# Colle–Salvetti correlation factor

## Statement

**Conventions.** Hartree atomic units are used. For electrons at $\mathbf r_1,\mathbf r_2$ put $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, $\mathbf u=\mathbf r_1-\mathbf r_2$ and $u=|\mathbf u|$. The density $n$ integrates to $N$. The spin-summed reference pair density $P_2(\mathbf R,\mathbf u)$, taken from a closed-shell determinant $\Psi_{\rm HF}$, integrates to the number of pairs, $N(N-1)/2$.

**Premises.**

1. The wave function, left unnormalised, is $\Psi=\Psi_{\rm HF}\prod_{i<j}(1-\varphi_{ij})$ with
$$\varphi(\mathbf R,u)=e^{-b^2u^2}\left[1-\Phi\left(1+\frac u2\right)\right],\qquad b=q\,n(\mathbf R)^{1/3},\quad q>0 .$$
Here $b$ and $\Phi$ depend on $\mathbf R$ and not on $\mathbf u$.
2. $\Phi$ is fixed at each $\mathbf R$ by $\int\varphi\,d^3u=0$.
3. The correlated pair density is taken as $P_2(1-\varphi)^2$. The one-electron density matrix is held at its reference value by prescription, so the model correlation energy is the change in electron repulsion.
4. In that energy, $P_2$ is replaced by its Taylor polynomial of second order in $\mathbf u$ about $\mathbf u=0$.

**Results.** With $g=1/(1+\sqrt\pi\,b)$,
$$\Phi=\frac{\sqrt\pi\,b}{1+\sqrt\pi\,b},\qquad \varphi=g\,e^{-b^2u^2}\left(1-\frac{\sqrt\pi}{2}\,bu\right).$$
The factor gives $\Psi$ the electron–electron cusp for a pair of opposite spins. The model correlation energy is
$$E_c=\int d^3R\,\Big\{P_2(\mathbf R,0)\,K_0(b)+\big[\nabla_u^2P_2\big]_{\mathbf u=0}K_2(b)\Big\},$$
$$K_0=-\frac{4\pi g}{b^2}\left[1-\frac\pi4-A\,g\right],\qquad K_2=\frac{2\pi g}{3b^4}\left[\frac{3\pi}8-1+B\,g\right],$$
$$A=\frac{8+\pi-2\sqrt2\,\pi}{32},\qquad B=\frac{8+2\pi-3\sqrt2\,\pi}{64}.$$

## Proof

### 1. The value of Φ

The radial integrals follow from
$$\int_0^\infty t^m e^{-ct^2}dt=\frac{\Gamma\!\left(\frac{m+1}2\right)}{2\,c^{(m+1)/2}},\qquad c>0,\ m\ge0 .$$
With $c=b^2$ and $m=2,3$,
$$\int\varphi\,d^3u=4\pi\left[(1-\Phi)\frac{\sqrt\pi}{4b^3}-\frac\Phi2\,\frac1{2b^4}\right]=\frac{\pi}{b^4}\left[\sqrt\pi\,b(1-\Phi)-\Phi\right].$$
Setting this to zero gives $\Phi=\sqrt\pi\,b/(1+\sqrt\pi\,b)$. Hence $1-\Phi=g$ and $\Phi=\sqrt\pi\,b\,g$. Inserting both into $\varphi$ gives the second form in the statement.

If $P_2$ is constant in $\mathbf u$, the change in the number of pairs per volume of $\mathbf R$ is $P_2\int(\varphi^2-2\varphi)\,d^3u$. Premise 2 removes its linear part. The part $P_2\int\varphi^2d^3u$ remains, so the condition preserves the pair count to first order in $\varphi$.

### 2. The cusp

Expand the factor at small $u$:
$$1-\varphi=1-\left[1+O(u^2)\right]\left[1-\Phi\left(1+\frac u2\right)\right]=\Phi\left(1+\frac u2\right)+O(u^2).$$
Consider two electrons of opposite spin, with the others held at other positions. Let $F(\mathbf u)$ be the product of $\Psi_{\rm HF}$ and all remaining pair factors, at a configuration where $F$ is twice differentiable in $\mathbf u$ and $F(0)\ne0$. Then $F=F(0)+\mathbf c\cdot\mathbf u+O(u^2)$. The average over the directions of $\mathbf u$ removes the term in $\mathbf c$, so
$$\overline\Psi(u)=F(0)\,\Phi\left(1+\frac u2\right)+O(u^2),\qquad \left.\frac{d\overline\Psi}{du}\right|_{0}=\frac12\,\overline\Psi(0).$$
This is Kato's cusp condition for such a pair. Since $b>0$, $\Phi>0$ and the contact amplitude does not vanish.

### 3. The energy before integration over u

By premise 3 the pair density changes by $P_2[(1-\varphi)^2-1]=P_2(\varphi^2-2\varphi)$. The map from $(\mathbf r_1,\mathbf r_2)$ to $(\mathbf R,\mathbf u)$ has a Jacobian of modulus one. Therefore, before premise 4 is applied,
$$E_c=\int d^3R\int d^3u\;P_2(\mathbf R,\mathbf u)\,\frac{\varphi^2-2\varphi}{u}.$$
Each pair is counted once in $P_2$, so no factor $1/2$ appears.

Everything except $P_2$ depends on $\mathbf u$ through $u$ alone, so $P_2$ may be averaged over directions. The linear Taylor term averages to zero. Since $\overline{u_iu_j}=u^2\delta_{ij}/3$, the polynomial of premise 4 has the average
$$P_2(\mathbf R,0)+\frac{u^2}{6}\left[\nabla_u^2P_2\right]_{\mathbf u=0}.$$
Comparison with the stated energy identifies
$$K_0=4\pi\int_0^\infty u\,(\varphi^2-2\varphi)\,du,\qquad K_2=\frac{4\pi}{6}\int_0^\infty u^3(\varphi^2-2\varphi)\,du .$$

### 4. The two coefficients

Put $t=bu$ and $f(t)=e^{-t^2}(1-\sqrt\pi\,t/2)$, so that $\varphi=g f$. The Gaussian integrals of step 1 give
$$\int_0^\infty t f\,dt=\frac12-\frac\pi8,\qquad \int_0^\infty t^3f\,dt=\frac12-\frac{3\pi}{16}.$$
For the squares, $f^2=e^{-2t^2}(1-\sqrt\pi\,t+\pi t^2/4)$, and
$$\int_0^\infty t f^2dt=\frac14-\frac{\pi}{8\sqrt2}+\frac{\pi}{32}=A,$$
$$\int_0^\infty t^3f^2dt=\frac18-\frac{3\pi}{32\sqrt2}+\frac{\pi}{32}=B .$$
Since $u\,du=t\,dt/b^2$ and $u^3du=t^3dt/b^4$,
$$K_0=\frac{4\pi}{b^2}\left[g^2A-2g\left(\frac12-\frac\pi8\right)\right],\qquad K_2=\frac{2\pi}{3b^4}\left[g^2B-2g\left(\frac12-\frac{3\pi}{16}\right)\right].$$
Taking out $g$ gives the stated forms. $\blacksquare$

**Signs.** Here $0<g<1$ and $A<1-\pi/4$, hence $K_0<0$. Also $B>0$ and $3\pi/8>1$, hence $K_2>0$. A negative Laplacian of $P_2$ at contact therefore lowers $E_c$.

## Illustration: the hydride ion H⁻

**Reference state.** Take a fixed point nucleus of charge 1 and two electrons in a spin singlet. As a model of the reference determinant, both occupy $\psi=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$, and $\zeta$ minimises the energy within this family. Write $\rho=\psi^2$, so $n=2\rho$.

The kinetic energy is $\zeta^2/2$ per electron, because $|\nabla\psi|^2=\zeta^2\psi^2$. The nuclear attraction is $-\int\rho/r\,d^3r=-\zeta$ per electron. The potential generated by $\rho$ is
$$V(r)=\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$
It satisfies $\nabla^2V=-4\pi\rho$, is finite at the origin and vanishes at infinity. The repulsion is
$$\int\rho V\,d^3r=4\zeta^3\left[\frac1{4\zeta^2}-\frac1{32\zeta^2}-\frac1{16\zeta^2}\right]=\frac{5\zeta}8 .$$
The total $\zeta^2-2\zeta+5\zeta/8$ has its minimum at $\zeta=11/16$.

**Pair density.** There is one pair, so
$$P_2(\mathbf R,\mathbf u)=\rho(\mathbf R+\mathbf u/2)\,\rho(\mathbf R-\mathbf u/2),\qquad P_2(\mathbf R,0)=\rho(R)^2 .$$
For $R>0$, let $u_\perp$ be the length of the component of $\mathbf u$ perpendicular to $\mathbf R$. Then
$$|\mathbf R+\mathbf u/2|+|\mathbf R-\mathbf u/2|=2R+\frac{u_\perp^2}{4R}+O(u^4).$$
The Laplacian of $u_\perp^2$ is 4, so the exponential of $-2\zeta$ times this sum yields
$$\left[\nabla_u^2P_2\right]_{\mathbf u=0}=-\frac{2\zeta}{R}\,\rho(R)^2 .$$

**Energy.** Inserting these expressions gives $E_c=E_0+E_2$ with
$$E_0=4\pi\int_0^\infty R^2\rho^2K_0(b)\,dR,\qquad E_2=-8\pi\zeta\int_0^\infty R\,\rho^2K_2(b)\,dR,$$
where $b=q(2\rho)^{1/3}$. The factor $R^2$ of the volume element makes the $1/R$ term integrable at the nucleus. At large $R$, $g\to1$, and the integrands decay as $R^2e^{-8\zeta R/3}$ and $Re^{-4\zeta R/3}$. Both integrals converge.

For an assumed $q$ of 2.3, the parameter $b$ at the nucleus is 1.36 inverse bohr. Numerical integration gives:

- contact term $E_0$: −0.02494 hartree
- Laplacian term $E_2$: −0.01308 hartree
- sum $E_c$: −0.03801 hartree, or −1.03 eV

The sum is the second-order Colle–Salvetti energy of this model of H⁻, for the assumed $q$ and the single-exponential reference.

At which distances from the nucleus do the two terms of $E_c$ arise? The radial integrands of $E_0$ and $E_2$, including their prefactors, are plotted for $q=$ 2.3 and $\zeta=11/16$, so that the area between each curve and the zero line gives the size of its term. The contact term is the larger in magnitude between $R=$ 0.13 and 3.5 bohr, while farther out the Laplacian term dominates with its slower decay.

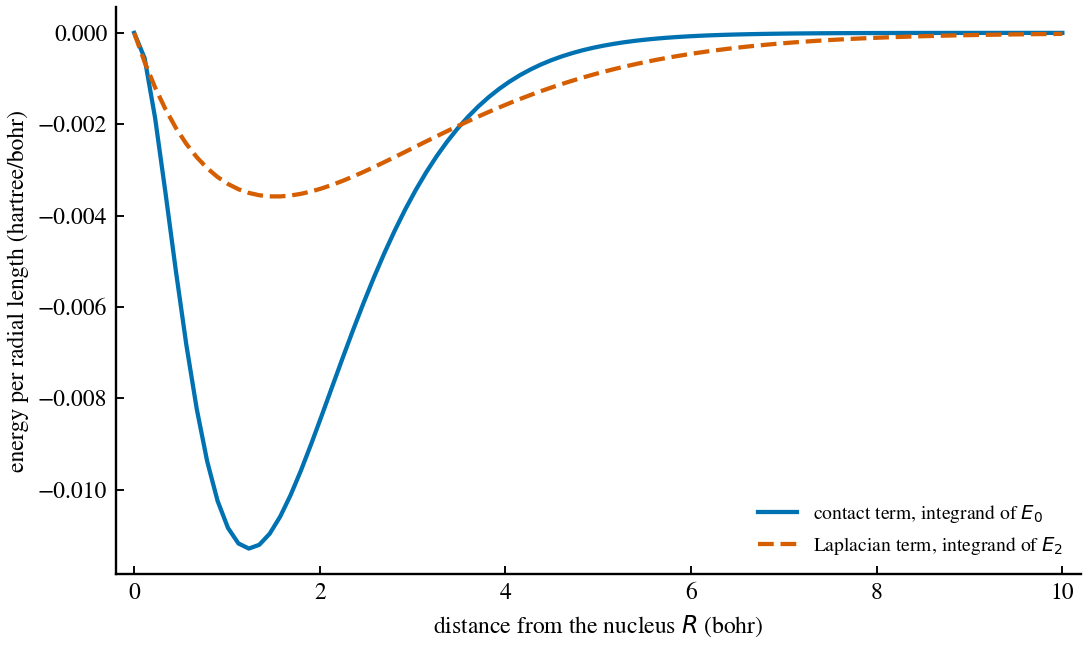

